# Stiffness and mobility of a step from its Edwards–Wilkinson width

## Result

Let $h(x,t)$ be the in-plane displacement of a step whose mean direction is $x$, with periodic length $L$ and a straight start, $h(x,0)=0$. It obeys

$$\partial_t h=\nu\,\partial_x^2h+\eta,\qquad \langle\eta(x,t)\,\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t'),\qquad \langle\eta\rangle=0 .$$

The squared width is $W^2=\langle \frac1L\int_0^L(h-\bar h)^2dx\rangle$, where $\bar h$ is the spatial mean at the same instant. With $s=\sqrt{\nu t}/L$,

$$W^2(t)=\frac{DL}{12\nu}\left[1-\frac{6}{\pi^2}\sum_{n=1}^{\infty}\frac{e^{-8\pi^2n^2s^2}}{n^2}\right]. \tag{1}$$

The same function has the form

$$W^2(t)=D\sqrt{\frac{2t}{\pi\nu}}-\frac{2Dt}{L}+\Delta(t),\qquad 0<\Delta(t)\le D\sqrt{\frac{2t}{\pi\nu}}\;\frac{2e^{-1/(8s^2)}}{1-e^{-1/(8s^2)}} . \tag{2}$$

Hence $W^2\to DL/(12\nu)$ as $t\to\infty$, and $W^2$ approaches $D\sqrt{2t/(\pi\nu)}$ as $t\to0$ at fixed $L$.

## Problem

Consider a model step on Ag(111). Atom exchange with the terrace dominates over transport along the step edge, and the terrace keeps the uniform adatom density that is in equilibrium with a straight step. The step has stiffness $\tilde\beta$ and mobility $\Gamma$, both unknown. Its free energy and motion are

$$\mathcal F=\frac{\tilde\beta}{2}\int_0^L(\partial_xh)^2dx,\qquad \partial_t h=-\frac{\Gamma}{k_BT}\frac{\delta\mathcal F}{\delta h}+\eta,$$

so that $\nu=\Gamma\tilde\beta/(k_BT)$, and $D=\Gamma$ as proved below.

The following data are made for the exercise. They have the form of averages over repeated runs of a calculation with periodic length $L=$ 240 nm at $T=$ 320 K, and they are rounded.

| Reading | Time | $W^2$ (nm²) | Standard error (nm²) |
|---|---|---|---|
| $A$ | saturation | 0.69 | 0.01 |
| $B$ | $t_1=$ 2 s | 0.225 | 0.004 |
| $C$ | $t_2=$ 15 s | 0.50 | 0.01 |

The three errors are independent; $L$, $T$ and the times carry none. Find $\tilde\beta$, $\nu$ and $\Gamma$ from $A$ and $B$, and use $C$ as a check.

## Solution

Put $q=B/(12A)$ and $c=\sqrt{2/\pi}$. Then

$$s_1=\frac{c-\sqrt{c^2-8q}}{4},\qquad \nu=\frac{s_1^2L^2}{t_1},\qquad \Gamma=\frac{12A\nu}{L},\qquad \tilde\beta=\frac{k_BTL}{12A}. \tag{3}$$

The data give $q=$ 0.0272 and $s_1=$ 0.0376. With $a=\sigma_A/A$, $b=\sigma_B/B$ and

$$\kappa=\frac{2(c-2s_1)}{c-4s_1},$$

the relative standard errors, to first order in the data errors, are

$$\frac{\sigma_{\tilde\beta}}{\tilde\beta}=a,\qquad \frac{\sigma_\nu}{\nu}=\kappa\sqrt{a^2+b^2},\qquad \frac{\sigma_\Gamma}{\Gamma}=\sqrt{\kappa^2b^2+(\kappa-1)^2a^2}. \tag{4}$$

Here $\kappa=$ 2.23.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\tilde\beta$ (eV/nm) | 0.799 | 0.012 |
| $\nu$ (nm²/s) | 40.7 | 2.1 |
| $\Gamma$ (nm³/s) | 1.40 | 0.061 |

These values belong to the model and its made-up data.

## Proof of the width formulas

**Modes.** Write $h=\sum_k h_k e^{ikx}$ with $k=2\pi n/L$ and $n$ an integer. Then $\partial_t h_k=-\nu k^2h_k+\eta_k$, with $\langle\eta_k(t)\eta_k^*(t')\rangle=(2D/L)\,\delta(t-t')$. From the straight start,

$$\langle|h_k|^2\rangle=\frac{2D}{L}\int_0^t e^{-2\nu k^2(t-u)}du=\frac{D}{\nu k^2L}\left(1-e^{-2\nu k^2t}\right),\qquad k\ne0.$$

Subtracting $\bar h$ removes $k=0$, so $W^2=\sum_{k\neq0}\langle|h_k|^2\rangle$. The modes $\pm k$ contribute equally. Inserting $k=2\pi n/L$ and $\sum_{n\ge1}n^{-2}=\pi^2/6$ gives (1).

**Early form.** Add and subtract the $k=0$ term, which is $2Dt/L$:

$$W^2=-\frac{2Dt}{L}+2D\int_0^t\frac1L\sum_{n=-\infty}^{\infty}e^{-2\nu(2\pi n/L)^2u}\,du .$$

Poisson summation turns the integrand's sum into

$$\frac1L\sum_{n=-\infty}^{\infty}e^{-2\nu(2\pi n/L)^2u}=\sum_{m=-\infty}^{\infty}\frac{e^{-m^2L^2/(8\nu u)}}{\sqrt{8\pi\nu u}} .$$

The term $m=0$ integrates to $D\sqrt{2t/(\pi\nu)}$. The others are positive and form $\Delta$. Since $u\le t$, each is at most $e^{-m^2/(8s^2)}$ times the $m=0$ result. Using $m^2\ge |m|$ and summing the geometric series on both sides of $m=0$ gives the bound in (2).

**Noise strength.** In modes, $\mathcal F=\frac12\tilde\beta L\sum_k k^2|h_k|^2$. A pair $\pm k$ has energy $\tilde\beta Lk^2|h_k|^2$, so the Boltzmann distribution of the complex amplitude gives $\langle|h_k|^2\rangle=k_BT/(\tilde\beta Lk^2)$. The saturated modes have $D/(\nu k^2L)$. Equality requires $D/\nu=k_BT/\tilde\beta$, and with $\nu=\Gamma\tilde\beta/(k_BT)$ this is $D=\Gamma$.

## Proof of the inversion

Saturation gives $D/\nu=12A/L$, hence the formulas for $\Gamma$ and $\tilde\beta$ in (3). Insert this ratio into (2) at $t_1$ and drop $\Delta$:

$$q=c\,s_1-2s_1^2 .$$

This quadratic has real, distinct roots if $q<c^2/8$, that is, if $B/A<3/\pi$. The data satisfy this, with $B/A=$ 0.326. The smaller root is the one in (3).

By (1), the full ratio $W^2/A$ increases strictly with $s$, so one value of $s$ belongs to $B/A$. At the smaller root, the bound on $\Delta$ relative to the leading term of (2) is 8.0 × 10⁻³⁹. A numerical root of the full series (1) agrees with $s_1$ to the printed figures, which confirms the choice.

The term $-2Dt/L$ matters here. Without it, $q=c\,s_1$ would give

$$\nu_0=\frac{\pi q^2L^2}{2t_1}=\nu\left(1-\sqrt{2\pi}\,s_1\right)^2,$$

which is 33.4 nm²/s. This lies below the inferred $\nu$ by more than its standard error.

## Proof of the error formulas

Differentiating $q=c\,s_1-2s_1^2$ and dividing by $q=s_1(c-2s_1)$ gives

$$\frac{ds_1}{s_1}=\frac{c-2s_1}{c-4s_1}\,\frac{dq}{q},\qquad \frac{dq}{q}=\frac{dB}{B}-\frac{dA}{A}.$$

Since $\nu\propto s_1^2$, $\Gamma\propto A\nu$ and $\tilde\beta\propto1/A$,

$$\frac{d\nu}{\nu}=\kappa\left(\frac{dB}{B}-\frac{dA}{A}\right),\qquad \frac{d\Gamma}{\Gamma}=\kappa\frac{dB}{B}-(\kappa-1)\frac{dA}{A},\qquad \frac{d\tilde\beta}{\tilde\beta}=-\frac{dA}{A}.$$

Squaring and averaging with independent errors yields (4). For $0<s_1<c/4$ one has $\kappa>2$: the relative error of $\nu$ exceeds twice that of the ratio $B/A$.

The shared reading $A$ also correlates the results. The covariance of the relative errors of $\Gamma$ and $\tilde\beta$ is $(\kappa-1)a^2$, so their correlation coefficient is

$$\rho=\frac{(\kappa-1)a}{\sqrt{\kappa^2b^2+(\kappa-1)^2a^2}},$$

which equals 0.41 for these data.

## Check with the third reading

At $t_2$ the scaled variable is $s_2=s_1\sqrt{t_2/t_1}=$ 0.103. Formula (1), with the inferred parameters, predicts $W^2(t_2)=$ 0.505 nm². The difference from $C$ is smaller than $\sigma_C$. It is therefore also smaller than the standard error of the difference, whose variance contains $\sigma_C^2$ plus the variance of the prediction. The third reading is consistent with the inferred pair $(\nu,\Gamma)$ at this level.

The plot below shows $W^2(t)$ from the full series (1), from (2) without $\Delta$, and from the leading term of (2) alone, with $L=$ 240 nm, $\nu=$ 40.7 nm²/s and $\Gamma=$ 1.40 nm³/s held fixed. The leading term already lies above reading $B$ at $t_1$, whereas the form with $-2Dt/L$ follows the full series past both timed readings. It then turns down, while the full series levels off at $A$.

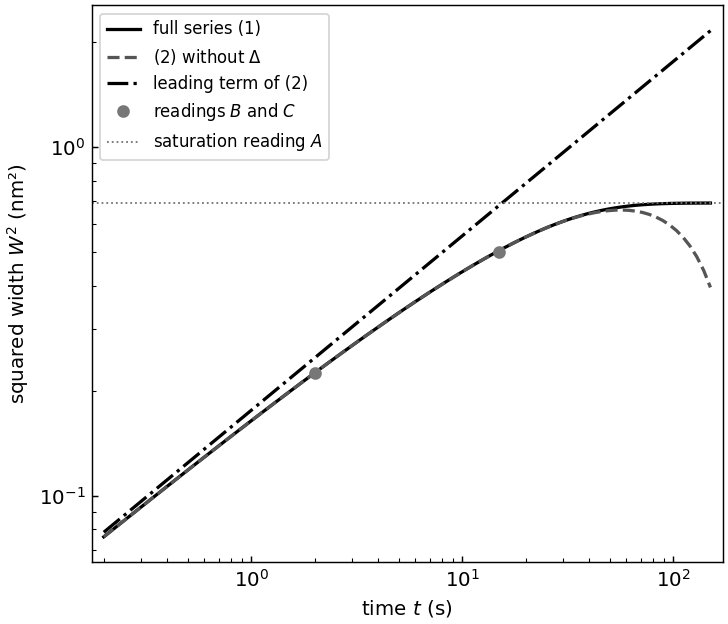

